## Fourteen CMP factors in eight runs: how small can the mean squared correlation be?

### Problem

A screening experiment on chemical-mechanical polishing of an oxide film varies 14 factors in 8 runs, one wafer per run. The response is the removal rate in nm/s. Each factor has a low and a high level, coded $-1$ and $+1$, and each is high in half of the runs. The factors are labelled as follows.

- A1 to A7: platen speed, carrier speed, membrane pressure, retaining-ring pressure, slurry flow, slurry dilution, slurry temperature.
- B1 to B7: conditioner force, conditioner speed, conditioner sweep frequency, conditioning time, pad break-in time, pad groove depth, rinse flow.

The proposed plan, with signs in the order of the labels, is:

| Run | A1 to A7 | B1 to B7 |
|---|---|---|
| 1 | − − − + − + + | − + + − + − − |
| 2 | + − − − + − + | − − + + − + − |
| 3 | + + − − − + − | − − − + + − + |
| 4 | − + + − − − + | + − − − + + − |
| 5 | + − + + − − − | − + − − − + + |
| 6 | − + − + + − − | + − + − − − + |
| 7 | − − + − + + − | + + − + − − − |
| 8 | + + + + + + + | + + + + + + + |

The removal rates follow a model with main effects alone,

$$y=\mu\mathbf 1+\sum_j \beta_j x_j+\varepsilon ,$$

where $x_j$ is the coded column of factor $j$. The coefficient $\beta_j$ is half the change in rate from low to high. The $\beta_j$ are independent with mean zero and an assumed standard deviation $\tau$ = 0.3 nm/s. The run errors are independent of them and of one another, with mean zero and an assumed standard deviation $\sigma$ = 0.2 nm/s.

1. Find the lower bound on the mean squared inner product and on the mean squared correlation over pairs of columns.
2. Decide whether the plan reaches it, and find its largest correlation.
3. Find the root-mean-square error of the contrasts $b_i=x_i^Ty/n$ as estimates of $\beta_i$.
4. Suppose that platen speed alone is active, with a coefficient of 0.6 nm/s, and that there is no run error. Find what the other contrasts read.

### Solution, as comments on each step

**On "average over pairs".** Let $X$ be the $n\times m$ matrix of coded columns, with $n$ even and $m\ge2$, and let $s_{ij}=x_i^Tx_j$. The symbol $E(s^2)$ denotes an average over column pairs, not a statistical expectation:

$$E(s^2)=\frac{1}{m(m-1)}\sum_{i\ne j}s_{ij}^2 .$$

The sum counts each pair twice, and so does the divisor $m(m-1)$. Inner products of coded columns have no unit.

**On "inner product" and "correlation".** A balanced column has mean zero and mean square one. The correlation of two such columns is therefore $r_{ij}=s_{ij}/n$, and the mean squared correlation is $E(s^2)/n^2$.

**On the change from columns to runs.** The diagonal entries of $S=X^TX$ are $s_{ii}=n$. Hence

$$\sum_{i\ne j}s_{ij}^2=\operatorname{tr}(S^2)-mn^2 .$$

Put $W=XX^T$, which is $n\times n$. Cyclic invariance of the trace gives $\operatorname{tr}(S^2)=\operatorname{tr}(W^2)$. Each diagonal entry of $W$ is a sum of $m$ squares of $\pm1$, so $\operatorname{tr}W=mn$ for every such plan.

**On $n-1$ in place of $n$.** Balance means $X^T\mathbf 1=0$, hence $W\mathbf 1=0$. One eigenvalue of $W$ is thus zero, with eigenvector $\mathbf 1$. The other $n-1$ eigenvalues $\lambda_k\ge0$ share the trace, and their mean is

$$\bar\lambda=\frac{mn}{n-1}.$$

**On where the inequality enters.** Splitting each $\lambda_k$ into its mean and a deviation gives

$$\operatorname{tr}(W^2)=\sum_{k=1}^{n-1}\lambda_k^2=\frac{m^2n^2}{n-1}+\sum_{k=1}^{n-1}(\lambda_k-\bar\lambda)^2 ,$$

because the cross term sums to zero. Subtracting $mn^2$ and dividing by $m(m-1)$ yields an identity:

$$E(s^2)=\frac{n^2(m-n+1)}{(m-1)(n-1)}+\frac{1}{m(m-1)}\sum_{k=1}^{n-1}(\lambda_k-\bar\lambda)^2 .$$

The last sum is not negative. Dropping it leaves the bound

$$E(s^2)\ge\frac{n^2(m-n+1)}{(m-1)(n-1)} .$$

**On the condition $m>n-1$.** The derivation did not use it. It makes the right side positive. For $m\le n-1$ the right side is zero or negative, and the bound says no more than that a mean of squares is not negative.

**On the numbers for part 1.** With $m$ = 14 and $n$ = 8, the bound is $E(s^2)\ge$ 4.92. Division by $n^2$ gives a mean squared correlation of at least 0.0769, or a root-mean-square correlation of at least 0.277.

**On what balance contributes.** If the columns need not be balanced, $W$ may have $n$ nonzero eigenvalues. The same argument with $n$ in place of $n-1$ gives $E(s^2)\ge n(m-n)/(m-1)$, which is 3.69 here. Balance raises the bound because the columns must share one dimension fewer.

**On equality.** The bound is reached if and only if all $n-1$ eigenvalues equal $\bar\lambda$, that is,

$$W=\bar\lambda\left(I-\frac{1}{n}\mathbf 1\mathbf 1^T\right).$$

The off-diagonal entries of this matrix are $-m/(n-1)$. They are inner products of rows of signs, hence integers. Equality therefore requires that $n-1$ divide $m$. Here the quotient is 2, so this necessary condition holds. It remains to test the plan itself.

**On the A block.** Among runs 1 to 7, column A$j$ is high in runs $j+1$, $j+2$ and $j+4$, counted modulo 7. The differences between the members of $\{1,2,4\}$ give each nonzero residue once. Two different A columns thus share one high run among the first seven, and they also share run 8. Each has four high runs, so they share two high and two low runs. They agree in four runs and disagree in four, and their inner product is zero. The B block has its high runs at $j-1$, $j-2$ and $j-4$, so the same count applies.

**On equality in the plan.** Each block consists of seven orthogonal columns of squared length $n$, all orthogonal to $\mathbf 1$. They span the whole space orthogonal to $\mathbf 1$, so each block contributes $nI-\mathbf 1\mathbf 1^T$ to $W$. The sum is

$$W=2nI-2\,\mathbf 1\mathbf 1^T ,$$

which is the equality form with $\bar\lambda=2n$ = 16. The plan reaches the bound.

**On the correlations between blocks.** Let $a_{kj}$ be the sign of A$j$ in run $k$. In runs 1 to 7 the B sign is opposite to the A sign in the same position of its block, except where run number and column number agree; there both are low. Hence the B block in these runs is $-A-2I$, where $A$ is the A block in the same runs. Adding the contribution of run 8 gives

$$x_{\mathrm Aj}^Tx_{\mathrm Bk}=2-n\,\delta_{jk}-2a_{kj}.$$

For $j=k$ the sign $a_{kj}$ is $-1$ and the inner product is $-4$. For $j\ne k$ it is 0 where $a_{kj}=+1$ and $+4$ where $a_{kj}=-1$. The largest absolute correlation is therefore $4/8=1/2$. Each A column has this absolute correlation with four B columns. In total, 28 of the 91 pairs are correlated, each with $s^2=4^2$, and their average over all pairs is 4.92, as the bound requires. This completes part 2.

**On what the bound does not see.** Replace the B block by a second copy of the A block. Then $W$ is unchanged and $E(s^2)$ is again 4.92. Yet seven pairs of factors now have correlation 1, and their effects cannot be separated. Equality in the bound fixes the mean of $s^2$, not its largest value. The maximum correlation has to be checked separately.

**On dropping a factor.** Remove rinse flow, column B7, from the plan. For the remaining 13 columns the bound is 4.57, while their $E(s^2)$ is 4.92. The difference is the eigenvalue term of the identity: removing a column $x$ subtracts $xx^T$ from $W$ and lowers one eigenvalue from $2n$ to $n$. No balanced plan with this number of factors in eight runs reaches the bound, because 7 does not divide 13.

The full plan lies on the bound for balanced columns, whereas the plan without rinse flow lies above it. The curves give this bound and the weaker one for columns that need not be balanced, against the number of factors $m$ with $n$ = 8 runs held fixed. Only whole values of $m$ correspond to plans.

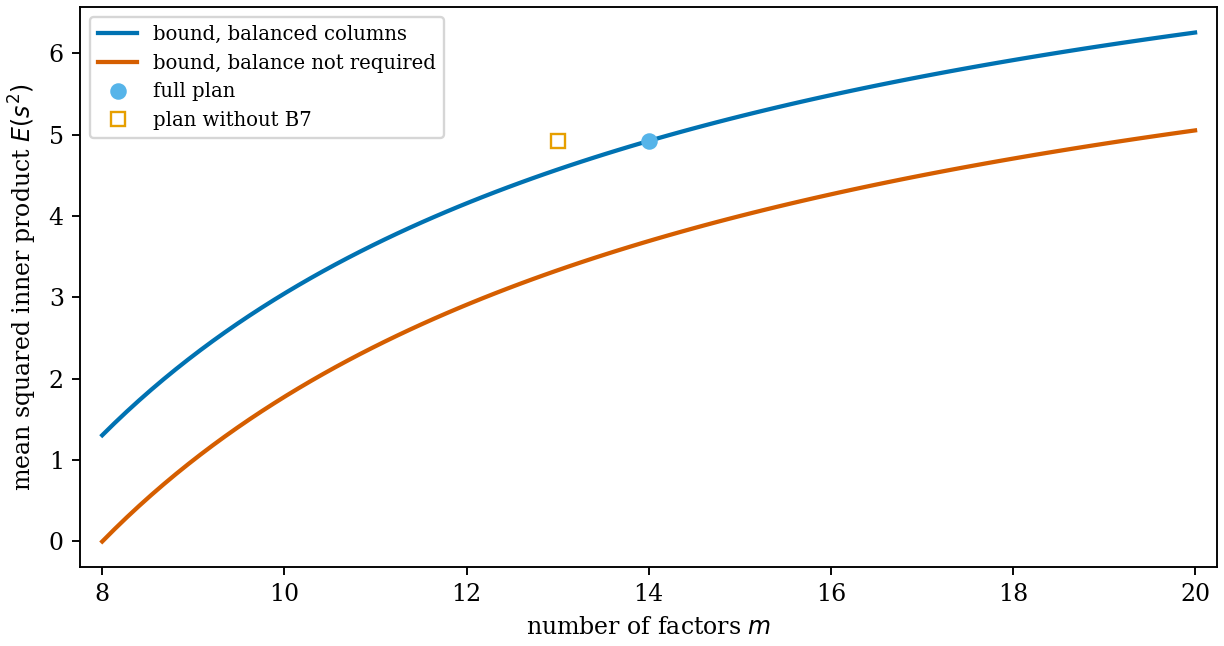

**On the passage from correlation to removal rate.** Insert the model into $b_i=x_i^Ty/n$. The mean $\mu$ drops out by balance, and

$$b_i-\beta_i=\sum_{j\ne i}r_{ij}\beta_j+\frac{x_i^T\varepsilon}{n}.$$

Every term carries nm/s. By independence, the mean square of the first term is $\tau^2\sum_{j\ne i}r_{ij}^2$, and that of the second is $\sigma^2/n$. Averaged over the $m$ factors, the sum of $r_{ij}^2$ is $(m-1)E(s^2)/n^2$. The bound then gives, for the average mean square error $v$,

$$v\ge\tau^2\,\frac{m-n+1}{n-1}+\frac{\sigma^2}{n}.$$

**On the error of each single contrast.** Equality gives $S^2=X^TWX=\bar\lambda S$. Its diagonal reads $\sum_j s_{ij}^2=\bar\lambda n$ for every $i$, so all factors in the plan have the same mean square error, equal to the right side above. The aliasing part is 0.0900 nm²/s², the run-error part is 0.00500 nm²/s², and $v$ = 0.0950 nm²/s². The root-mean-square error asked for in part 3 is 0.308 nm/s.

**On reading a contrast as an estimate.** For $m=2(n-1)$ the factor $(m-n+1)/(n-1)$ equals 1, and aliasing alone contributes $\tau^2$. The estimate $\beta_i=0$, which uses no data, has mean square error $\tau^2$, so the raw contrast does worse than it. A scaled contrast $cb_i$ has mean square error $(1-c)^2\tau^2+c^2v$, since $\beta_i$ and $b_i-\beta_i$ are uncorrelated. Setting the derivative with respect to $c$ to zero gives

$$c=\frac{\tau^2}{\tau^2+v},\qquad \text{minimum}=\frac{\tau^2v}{\tau^2+v}.$$

Here $c$ = 0.486, and the root-mean-square error falls to 0.215 nm/s, below $\tau$.

**On one active factor.** For part 4, set all coefficients except that of A1 to zero and omit the run error. Then $b_i=r_{i,\mathrm{A1}}\beta_{\mathrm{A1}}$. The formula for the correlations between blocks gives:

| Contrast | Correlation with A1 | Reading in nm/s |
|---|---|---|
| B1, conditioner force | −1/2 | −0.300 |
| B4, conditioning time | +1/2 | 0.300 |
| B6, pad groove depth | +1/2 | 0.300 |
| B7, rinse flow | +1/2 | 0.300 |

The contrasts of A2 to A7, B2, B3 and B5 read zero. Four inactive factors thus show half the active coefficient in magnitude, although the plan has the smallest $E(s^2)$ that balanced columns permit.